\section{Limits and scaling of the quantised two-centre Coulomb problem}

\subsection{Actions and torus classes}

A nonrelativistic electron of energy $E<0$ moves at distances $r_1$, $r_2$ from fixed positive charges $Z_1$, $Z_2$ at $z=-R/2$ and $z=R/2$. Atomic units are used, $E$ excludes the nuclear repulsion, $Z=Z_1+Z_2$, and $m$ is the axial angular momentum. In the coordinates $\xi=(r_1+r_2)/R$ and $\eta=(r_1-r_2)/R$, nucleus 1 lies at $\xi=1$, $\eta=-1$, and
\begin{equation}
H=\frac{2}{R^2(\xi^2-\eta^2)}\Big[(\xi^2-1)p_\xi^2+(1-\eta^2)p_\eta^2+\frac{m^2}{\xi^2-1}+\frac{m^2}{1-\eta^2}-ZR\xi-(Z_2-Z_1)R\eta\Big].
\end{equation}
The equation $H=E$ separates with a constant $A$:
\begin{equation}\label{eq:sep}
\begin{aligned}
(\xi^2-1)p_\xi^2&=\tfrac12ER^2\xi^2+ZR\xi+A-\frac{m^2}{\xi^2-1},\\
(1-\eta^2)p_\eta^2&=-\tfrac12ER^2\eta^2+(Z_2-Z_1)R\eta-A-\frac{m^2}{1-\eta^2}.
\end{aligned}
\end{equation}
The Einstein--Brillouin--Keller conditions, with tunnelling omitted, require integer $m$ and
\begin{equation}\label{eq:ebk}
I_\xi=\frac1\pi\int p_\xi\,d\xi=n_\xi+\tfrac12,\qquad I_\eta=\frac1\pi\int p_\eta\,d\eta=n_\eta+\tfrac12,
\end{equation}
with $n_\xi,n_\eta=0,1,\dots$ Each integral spans one allowed interval between two turning points. The case $m=0$ is the limit $m\to0$, in which turning points may reach $\xi=1$ or $\eta=\pm1$. The Jacobian $\partial(I_\xi,I_\eta)/\partial(E,A)$ is proportional to the difference between weighted means of $\xi^2>1$ and $\eta^2<1$. It does not vanish, so Eq.~\eqref{eq:ebk} fixes $E(R)$ and $A(R)$ along each branch.

For $m=0$ the right side of the $\eta$ equation is a convex parabola. If it is positive throughout $[-1,1]$, the torus is shared by both centres. Otherwise an allowed interval ends at $\eta=-1$ or at $\eta=1$, and its torus belongs to nucleus 1 or nucleus 2, respectively.

\subsection{Dimensional analysis}

Multiplying lengths by $\lambda$ and momenta by $\lambda^{-1/2}$ divides $E$ by $\lambda$ and multiplies actions by $\lambda^{1/2}$. Multiplying charges and momenta by $s$ while dividing lengths by $s$ multiplies $E$ by $s^2$ and preserves actions. With $n=I_\xi+I_\eta+|m|$, each torus class therefore obeys
\begin{equation}\label{eq:scale}
E=\frac{Z_1^2}{n^2}\,\varepsilon\Big(\rho,q,x,\frac mn\Big),\qquad \rho=\frac{Z_1R}{n^2},\quad q=\frac{Z_2}{Z_1},\quad x=\frac{I_\xi}{n}.
\end{equation}
Quantisation selects values of $x$ and $m/n$ with spacing $1/n$.

\subsection{Small separation}

As $R\to0$, $\xi\simeq2r/R$ and $\eta\to\cos\vartheta$ in spherical coordinates, and $A\to-L^2$, where $L$ is the angular momentum. The actions become $I_\eta=L-|m|$ and $I_\xi=Z/\sqrt{-2E}-L$, so that $E=-Z^2/2n^2$ and $L=n_\eta+|m|+\frac12$.

About the centre of charge the dipole vanishes, and the leading perturbation is $-(Z_1Z_2R^2/Z)P_2(\cos\vartheta)/r^3$. On a Kepler ellipse with true anomaly $f$, eccentricity $e=\sqrt{1-L^2/n^2}$ and period $2\pi n^3/Z^2$, one has $dt=r^2df/L$ and $1/r=Z(1+e\cos f)/L^2$. The $e\cos f$ term averages to zero against $P_2$, and the mean of $\cos^2\vartheta$ over $f$ is $(1-m^2/L^2)/2$. First-order perturbation theory at fixed actions gives
\begin{equation}\label{eq:small}
E\simeq-\frac{Z^2}{2n^2}-\frac{Z_1Z_2Z^2R^2}{4n^3L^3}\Big(1-\frac{3m^2}{L^2}\Big).
\end{equation}
The multipole expansion assumes $R\ll r_p$, so the pericentre distance $r_p=L^2/[Z(1+e)]$ sets the crossover out of this regime.

\subsection{Large separation}

Near nucleus 1, as $R\to\infty$, $u=R(\xi-1)$ and $v=R(1+\eta)$ tend to the parabolic coordinates $r_1-z_1$ and $r_1+z_1$, with $z_1=z+R/2$. Equation~\eqref{eq:sep} becomes $p_u^2=E/2+\beta_u/u-m^2/4u^2$, and likewise for $v$, with $\beta_u+\beta_v=Z_1$. Then $I_\xi=\beta_u/\sqrt{-2E}-|m|/2$, likewise $I_\eta$, and $E=-Z_1^2/2n^2$.

The Runge--Lenz vector, normalised to length $e$ and directed to the pericentre, has the axial component $e_z=(\beta_u-\beta_v)/Z_1=(I_\xi-I_\eta)/n$. Averaging the perturbation $-Z_2/R-Z_2z_1/R^2$ with the Kepler mean $\langle z_1\rangle=-3n^2e_z/2Z_1$ yields
\begin{equation}\label{eq:large}
\varepsilon\simeq-\frac12-\frac q\rho+\frac{3q}{2\rho^2}\,\frac{I_\xi-I_\eta}{n}.
\end{equation}
The premises are an orbit much smaller than $R$ and a perturbing field $Z_2/R^2\ll Z_1^3/n^4$. They place the crossover at $\rho\sim\max(1,\sqrt q)$. Tori of nucleus 2 follow by exchanging the charges.

\subsection{The over-the-barrier radius}

From here on $m=0$. Define
\begin{equation}
\kappa^2=-\tfrac12ER^2,\qquad b=\frac{ZR}{2\kappa^2},\qquad c=\frac{(Z_2-Z_1)R}{2\kappa^2},
\end{equation}
so that $(q-1)b=(q+1)c$ and $Z_1R=\kappa^2(b-c)$. Follow a torus of nucleus 1 inward at fixed actions. We treat tori for which the minimum of the parabola, at $\eta=-c$, lies in the physical range, $|c|\le1$, when the barrier vanishes. For these the barrier vanishes at the radius $R_c$ where this minimum reaches zero, that is, where $A=-\kappa^2c^2$. The right sides of Eq.~\eqref{eq:sep} are then $\kappa^2(2b\xi-\xi^2-c^2)$ and $\kappa^2(\eta+c)^2$. With $c=\cos\theta$ and $\xi_+=b+\sqrt{b^2-c^2}$, the actions are $I_\eta=\kappa h$ and $I_\xi=\kappa J$, where
\begin{equation}
h=\frac{\sin\theta-\theta\cos\theta}{\pi},\qquad J=\frac1\pi\int_1^{\xi_+}\sqrt{\frac{2b\xi-\xi^2-c^2}{\xi^2-1}}\,d\xi .
\end{equation}
Since $n=\kappa(h+J)$,
\begin{equation}\label{eq:crit}
x=\frac{J}{h+J},\qquad \rho_c=\frac{b-c}{(h+J)^2},\qquad E_c=-\frac{2Z_1}{(b-c)R_c}.
\end{equation}
Thus $R_c=n^2\rho_c(q,x)/Z_1$. The interval $-c<\eta<1$ carries the action $I_\eta+\kappa c$. The shared torus formed at $R_c$ therefore has $\eta$ action $2I_\eta+\kappa c$, and the classical torus of nucleus 2 with the same $E$ and $A$ has the principal action
\begin{equation}\label{eq:nprime}
n'=n\Big(1+\frac{c}{h+J}\Big),
\end{equation}
which need not be an integer.

\subsection{Dependence on the charge ratio}

For $x\to0$ the orbit lies on the axis and $\xi_+=1$, or $2b=1+c^2$. Hence $c$ takes the value $c_a=(\sqrt q-1)/(\sqrt q+1)$, which satisfies $|c_a|<1$ for every $q>0$. The angle is $\theta_a=2\arctan q^{-1/4}$, and $\rho_c$ equals
\begin{equation}\label{eq:axial}
\rho_a=\frac{\pi^2}{2\big[q^{1/4}-(\sqrt q-1)\arctan q^{-1/4}\big]^2}.
\end{equation}
Equal charges give $\rho_a=\pi^2/2$. Expansion of the arctangent gives
\begin{equation}\label{eq:qlim}
\rho_a=\begin{cases}2\big[1+2\sqrt q+O(q^{3/4})\big],&q\ll1,\\[4pt]
\dfrac{9\pi^2}{32}\big[\sqrt q+\tfrac45+O(q^{-1/2})\big],&q\gg1.\end{cases}
\end{equation}
The two leading terms cross at $q=(64/9\pi^2)^2=0.519$.

In this axial limit $E_c$ equals the saddle energy $V_s=-Z_1(1+\sqrt q)^2/R$, the maximum of the potential on the axis between the nuclei. Equating $V_s$ to the energy given by the first two terms of Eq.~\eqref{eq:large} produces the estimate
\begin{equation}
\rho_0=2(1+2\sqrt q).
\end{equation}
It agrees with $\rho_a$ through order $\sqrt q$ at small $q$, whereas $\rho_0/\rho_a\to128/9\pi^2=1.44$ at large $q$.

Compared with the full axial radius $\rho_a$ of Eq.~\eqref{eq:axial}, the saddle estimate $\rho_0$ is accurate only at small $q$, whereas the two-term large-$q$ form of Eq.~\eqref{eq:qlim} stays close down to $q\sim1$. The figure shows all three against the charge ratio in the limit $x\to0$, with a vertical line at $q=0.519$, where the two leading terms cross. Around this value $\rho_a$ turns from its plateau near 2 towards growth as $\sqrt q$, and $\rho_0$ lies above it by a factor that tends to 1.44.

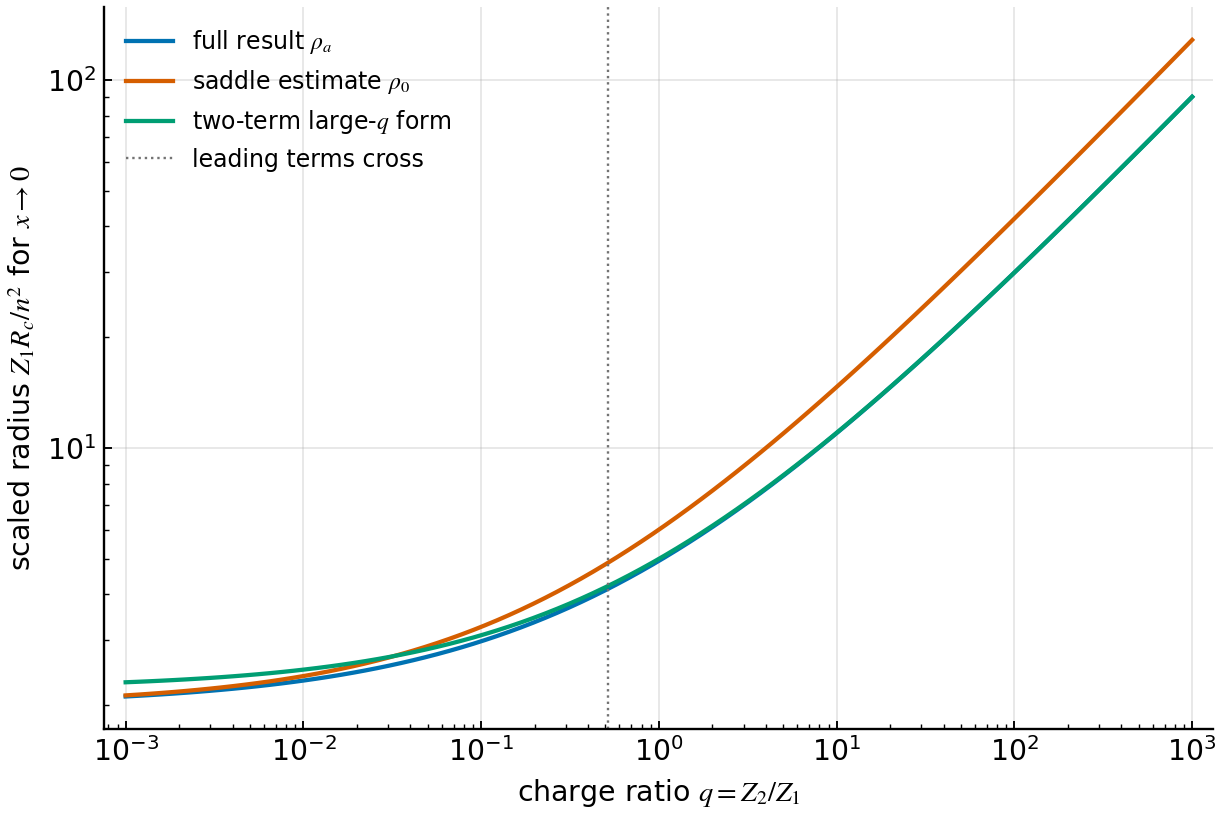

\subsection{Dependence on the action ratio and on $n$}

Let $q>1$, so that $\xi_+=c/c_a$ and $b-c=2c/(q-1)$. As $\theta$ falls from $\theta_a$ to zero, $h$ decreases to zero and $J$ increases from zero. Each $x$ between 0 and 1 thus determines one $\theta$. For $x>0$ one has $c>c_a$, and Eq.~\eqref{eq:crit} gives $E_c>V_s$: the separation constant confines the electron to nucleus 1 even above the saddle energy.

For small $x$, $J\simeq(\theta_a-\theta)\sin^2\theta_a/(2\sqrt2\cos\theta_a)$. With $dh/d\theta=\theta\sin\theta/\pi$, linearising Eq.~\eqref{eq:crit} gives
\begin{equation}\label{eq:x0}
\rho_c\simeq\rho_a(1-\gamma x),\qquad \gamma=2-\frac{2\sqrt2}{\pi}(1+\theta_a\cot\theta_a).
\end{equation}
For $x\to1$, $h\simeq\theta^3/3\pi$ and $J\simeq J_1-J_1'\theta^2/2$, where $J_1$ and $J_1'$ are $J$ and $dJ/dc$ at $c=1$ and fixed $q$. Then $\theta^3\simeq3\pi J_1(1-x)$, and
\begin{equation}\label{eq:x1}
\rho_c\simeq\rho_b\big[1+B(1-x)^{2/3}\big],\quad \rho_b=\frac{2}{(q-1)J_1^2},\quad B=\Big(\frac{J_1'}{J_1}-\frac12\Big)(3\pi J_1)^{2/3}.
\end{equation}
The extreme states $n_\xi=0$ and $n_\eta=0$ have $x=1/2n$ and $1-x=1/2n$. At large $n$ their scaled radii approach $\rho_a$ as $n^{-1}$ and $\rho_b$ as $n^{-2/3}$, respectively.

\subsection{H($n$) and C$^{6+}$}

Take $Z_1=1$ and $Z_2=6$. Equation~\eqref{eq:axial} gives $\rho_a=8.99$, the two-term large-$q$ form in Eq.~\eqref{eq:qlim} gives 9.02, and $\rho_0=11.8$. The other coefficients are $\gamma=0.626$, $\rho_b=2.22$ and $B=2.84$. Solving Eqs.~\eqref{eq:crit} and \eqref{eq:nprime} for five hydrogen states with $m=0$ gives the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $n_\xi$ & $x$ & $\rho_c$ & $R_c$ (nm) & $-E_c$ (eV) & $n'$\\
\hline
1 & 0 & 1/2 & 6.10 & 0.323 & 40.9 & 3.88\\
2 & 0 & 1/4 & 7.57 & 1.60 & 9.52 & 7.98\\
2 & 1 & 3/4 & 4.53 & 0.959 & 11.4 & 7.47\\
10 & 0 & 1/20 & 8.71 & 46.1 & 0.364 & 40.6\\
10 & 9 & 19/20 & 2.98 & 15.8 & 0.535 & 35.2\\
\hline
\end{tabular}
\end{center}

The tabulated $\rho_c$ decrease with $x$ and lie below $\rho_0$. By Eq.~\eqref{eq:scale}, every state with $n_\xi=n_\eta$ shares the $\rho_c$ of the first row. The two extreme radii for $n=10$ differ by a factor of 2.92, and Eqs.~\eqref{eq:x0} and \eqref{eq:x1} approximate their scaled values by 8.71 and 3.08. For $n=1$ at $R_c$, Eq.~\eqref{eq:large} gives $-E=40.4$ eV, and the tabulated energy lies 12.1 eV above the saddle.

At small separation, the shared torus $n_\xi=0$, $n_\eta=4$, $m=0$ has $n=5$ and $L=9/2$. Equation~\eqref{eq:small} gives $E\simeq-0.980-0.00645\,R^2$ in atomic units, for $R\ll r_p=2.01$ bohr.